Appendix. Free-molecular limit of backside-gas heat transfer

1. Statement and conventions

A gas at rest fills a gap of uniform width d between two parallel faces, the back of a wafer and the top of a chuck. The wafer side (face 1) has temperature T₁ = T + ΔT/2, the chuck side (face 2) T₂ = T − ΔT/2. The heat flux q is counted positive from face 1 to face 2, and the heat-transfer coefficient is the limit

h = lim q/ΔT for ΔT → 0.

The pressure p and the temperature T are those of the gas in this limit, where it is in equilibrium. The molecules have mass m, the gas is ideal, and G = c_p/c_v is its heat-capacity ratio at T. Heat capacities are per molecule, kB is the Boltzmann constant, and θ = kB T. Both faces have the same energy accommodation coefficient s, with 0 < s ≤ 1. When the mean free path λ far exceeds d, collisions between molecules are dropped, and

h = [s/(2 − s)] · [(G + 1)/(2(G − 1))] · p √(kB/(2π m T)).   (1)

Gas conduction alone is counted in h; radiation and solid contact are left out.

Both derivations use the internal energy u(T) of a molecule, which is its mean energy apart from translation, and the derivative u′ = du/dT. Since c_v = 3kB/2 + u′ and c_p = c_v + kB, we have c_v = kB/(G − 1), and therefore

2kB + u′ = c_v + kB/2 = kB (G + 1)/(2(G − 1)).   (2)

2. First derivation: balance of two molecular streams

Flux and energy of a stream

Let z be the normal to the faces. In equilibrium the number density is p/θ and v_z has the Maxwell distribution. The number of molecules that strike unit area of a face in unit time is

Γ = (p/θ) ∫₀^∞ v_z √(m/(2πθ)) exp(−m v_z²/(2θ)) dv_z = (p/θ) √(θ/(2πm)) = p/√(2π m θ).   (3)

Fast molecules cross a plane more often than slow ones. In a stream from a face at temperature T the normal velocity therefore has the density

f(v_z) = (m v_z/θ) exp(−m v_z²/(2θ)), v_z > 0.   (4)

With x = m v_z²/2 this becomes exp(−x/θ)/θ, whose mean is θ. Each of the two tangential velocities keeps its Gaussian distribution and contributes θ/2. The mean energy per molecule of a fully accommodated stream is thus

ε(T) = 2 kB T + u(T), with dε/dT = 2kB + u′.   (5)

Accommodation at both faces

In the steady state no gas accumulates, so the streams in the two directions have equal number flux Γ. Let e₊ be the mean energy per molecule on the way from face 1 to face 2, and e₋ that on the way back. The coefficient s is the fraction of the energy difference between the arriving stream and a fully accommodated stream that is removed at the face:

e₊ = (1 − s) e₋ + s ε(T₁),
e₋ = (1 − s) e₊ + s ε(T₂).

Subtraction of the second line from the first gives

e₊ − e₋ = −(1 − s)(e₊ − e₋) + s [ε(T₁) − ε(T₂)],

and hence

e₊ − e₋ = [s/(2 − s)] [ε(T₁) − ε(T₂)].   (6)

Heat flux

The net energy flux is q = Γ (e₊ − e₋). The energy difference is of first order in ΔT, so Γ is needed at order zero, where equation (3) holds. With ε(T₁) − ε(T₂) = (2kB + u′) ΔT to first order,

h = [s/(2 − s)] · [p/√(2π m kB T)] · (2kB + u′).

Equation (2) and kB/√(kB T) = √(kB/T) turn this into equation (1). The width d has not entered, because without collisions a stream arrives at the opposite face with the energy it had at departure.

3. Second derivation: response of single molecules from equilibrium fluctuations

The surface law and the path of one molecule

Now follow one molecule. At each impact it is, with probability s, re-emitted at once with a fresh state drawn from the fully accommodated distribution of that face. With probability 1 − s it is reflected specularly and keeps its internal state. Both probabilities are independent of the arriving state. The mean outgoing energy is (1 − s) times the arriving energy plus s ε, so s has the same meaning as in section 2.

Number the re-emissions k = 1, 2, …, and let E_k be the total energy drawn at the k-th one. Set η_k = +1 if it takes place at face 1 and η_k = −1 if at face 2. The molecule then makes J flights before it is re-emitted again, with probability s(1 − s)^(J−1). The mean of J is 1/s. The molecule carries its energy to the other face if J is odd, which has the probability

c = s [1 + (1 − s)² + (1 − s)⁴ + …] = s/[1 − (1 − s)²] = 1/(2 − s).   (7)

Let χ_k = 1 for such a transfer and χ_k = 0 otherwise. Since J is drawn independently of the state, χ_k is independent of E_k. Up to time t the molecule has moved the net energy

Q = Σ_k E_k η_k χ_k   (8)

from face 1 to face 2. The unfinished first and last flights change Q by an amount whose mean square does not grow with t.

Response to a small temperature difference

Start with both faces at T and the gas in equilibrium. A fresh state has a probability density proportional to v_z exp(−E/(kB T)). The logarithmic derivative of the normalised density with respect to T is (E − ε)/(kB T²). If the faces are set to T ± ΔT/2, the probability of a whole path is therefore multiplied, to first order, by

1 + [ΔT/(2kB T²)] L, with L = Σ_k η_k (E_k − ε).

The flight times follow from the drawn states and bring in no further dependence on temperature. The mean of Q vanishes at ΔT = 0 by symmetry, so the mean transferred energy is

⟨Q⟩ = [ΔT/(2kB T²)] ⟨Q L⟩₀,   (9)

where the index 0 denotes the equilibrium average.

Split Q into ε Σ η_k χ_k and M = Σ η_k χ_k (E_k − ε). Successive transfers alternate in direction, so the first sum is −1, 0 or +1. The root mean square of L grows as √t, so this part and the unfinished flights contribute to ⟨Q L⟩₀ at most a term of order √t, which drops out after division by t.

In the product M L, terms with different k average to zero, because each later deviation E_k − ε has zero mean whatever happened before. Terms with equal k give the variance of E whenever a transfer occurs. The number of re-emissions up to t, with the current one included, is a stopping time of finite mean, so Wald's identity for martingales applies:

⟨M L⟩₀ = Var(E) × (mean number of transfers up to t).   (10)

Variance of the carried energy

The normal energy has the density exp(−x/θ)/θ and the variance θ². Each tangential energy, the square of a Gaussian variable, has the variance θ²/2. For the internal energy let Z be the partition function and β = 1/θ. Then u = −d ln Z/dβ, and the variance is d² ln Z/dβ² = −du/dβ = kB T² u′. The parts are independent, so their variances add:

Var(E) = 2θ² + kB T² u′ = kB T² (2kB + u′).   (11)

Rate of transfers

With the density (4), the mean time of one flight across the gap is

t_f = d ∫₀^∞ f(v_z)/v_z dv_z = d √(π m/(2θ)).   (12)

Specular reflection keeps the size of v_z, so the J flights between two re-emissions take equal times, and the mean interval is t_f/s. By the elementary renewal theorem the molecule is re-emitted at the long-time rate s/t_f. A fraction c of the re-emissions leads to a transfer, so the transfer rate per molecule is s/[(2 − s) t_f].

The gap holds p d/θ molecules per unit area, and they move independently. Their total transfer rate per unit area, both directions together, is

W = (p d/θ) · s/[(2 − s) t_f] = [s/(2 − s)] · 2p/√(2π m θ).   (13)

The width cancels here: a wider gap holds more molecules in proportion to d, and each crosses it less often in the same proportion.

Result

Equations (9) to (11), summed over the molecules and divided by time, area and ΔT, give

h = W Var(E)/(2kB T²) = (W/2)(2kB + u′) = [s/(2 − s)] · [p/√(2π m kB T)] · (2kB + u′).

With equation (2) this is again equation (1).

4. Model of nitrogen behind a GaAs wafer

Take p = 200 Pa, T = 300 K and m = 28 amu. The model assumes G = 1.4, s = 0.8 on both faces and a gap of 1000 nm. For the mean free path it assumes hard spheres of diameter D = 0.37 nm, for which λ = kB T/(√2 π D² p). The results belong to this model.

Mean free path: λ = 3.40 × 10⁴ nm, so that λ/d = 34.0.
Impact rate, equation (3): Γ = 5.75 × 10²⁴ m⁻² s⁻¹.
Mean flight time, equation (12): t_f = 4.20 ns.
Transfer rate, equation (13): W = 7.67 × 10²⁴ m⁻² s⁻¹.
Heat-transfer coefficient from the streams: h = 159 W m⁻² K⁻¹.
Heat-transfer coefficient from the fluctuations: h = 159 W m⁻² K⁻¹.

For ΔT = 5 K the linear law q = h ΔT gives 794 W m⁻². At fixed T, G and s, half the pressure gives half this flux. A change of the gap leaves it unchanged as long as λ far exceeds d.

How strongly does the heat transfer depend on the accommodation at the faces? The plot shows h from equation (1) against s for pressures of 200 Pa and 100 Pa, with T = 300 K, m = 28 amu and G = 1.4 held fixed. Both curves steepen as s grows, and at the higher pressure h rises from 159 W m⁻² K⁻¹ at the model value s = 0.8 to 238 W m⁻² K⁻¹ at s = 1.

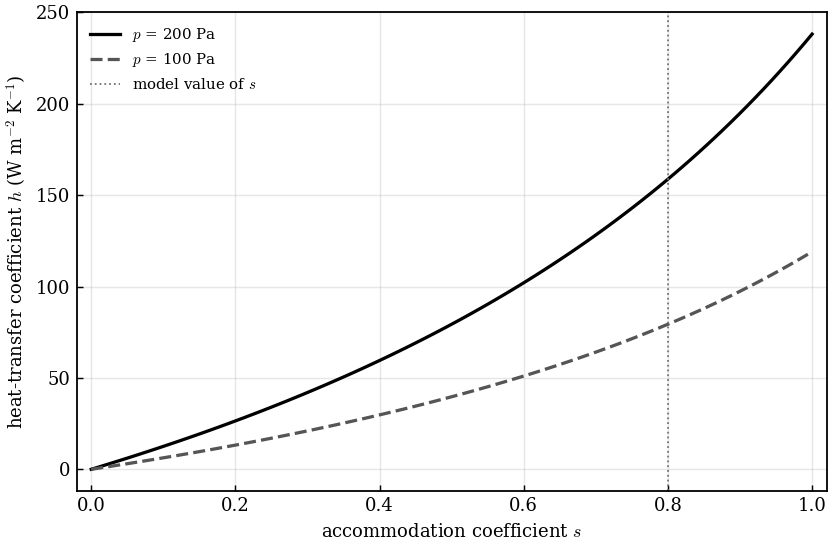

5. What each route assumes

Both routes assume an ideal gas without collisions in the gap, a laterally uniform gap without net gas flow, equal s on both faces, and the limit of small ΔT. Both take a fully accommodated molecule to leave with the flux-weighted Maxwell distribution and an independent thermal internal state at the temperature of the face.

The stream balance further assumes
– a steady state in which the number flux tends to its equilibrium value as ΔT → 0;
– a coefficient s that describes the total energy, translational and internal together, and has the same value for the streams that arrive at either face.
It uses mean energies alone. It needs neither specular reflection nor a law for the fate of a single molecule.

The fluctuation route further assumes
– the specific surface law of section 3, with complete re-emission or specular reflection at probabilities independent of the arriving state;
– re-emission without delay, so that all molecules counted by p d/θ are in flight;
– that the long-time rate of the linear response equals the steady heat flux per ΔT, which means that the limits ΔT → 0 and t → ∞ may be interchanged.
It uses averages over the equilibrium gas alone. The factor (G + 1)/(2(G − 1)) enters through the variance of the carried energy, whereas in the stream balance it enters through the temperature derivative of the mean.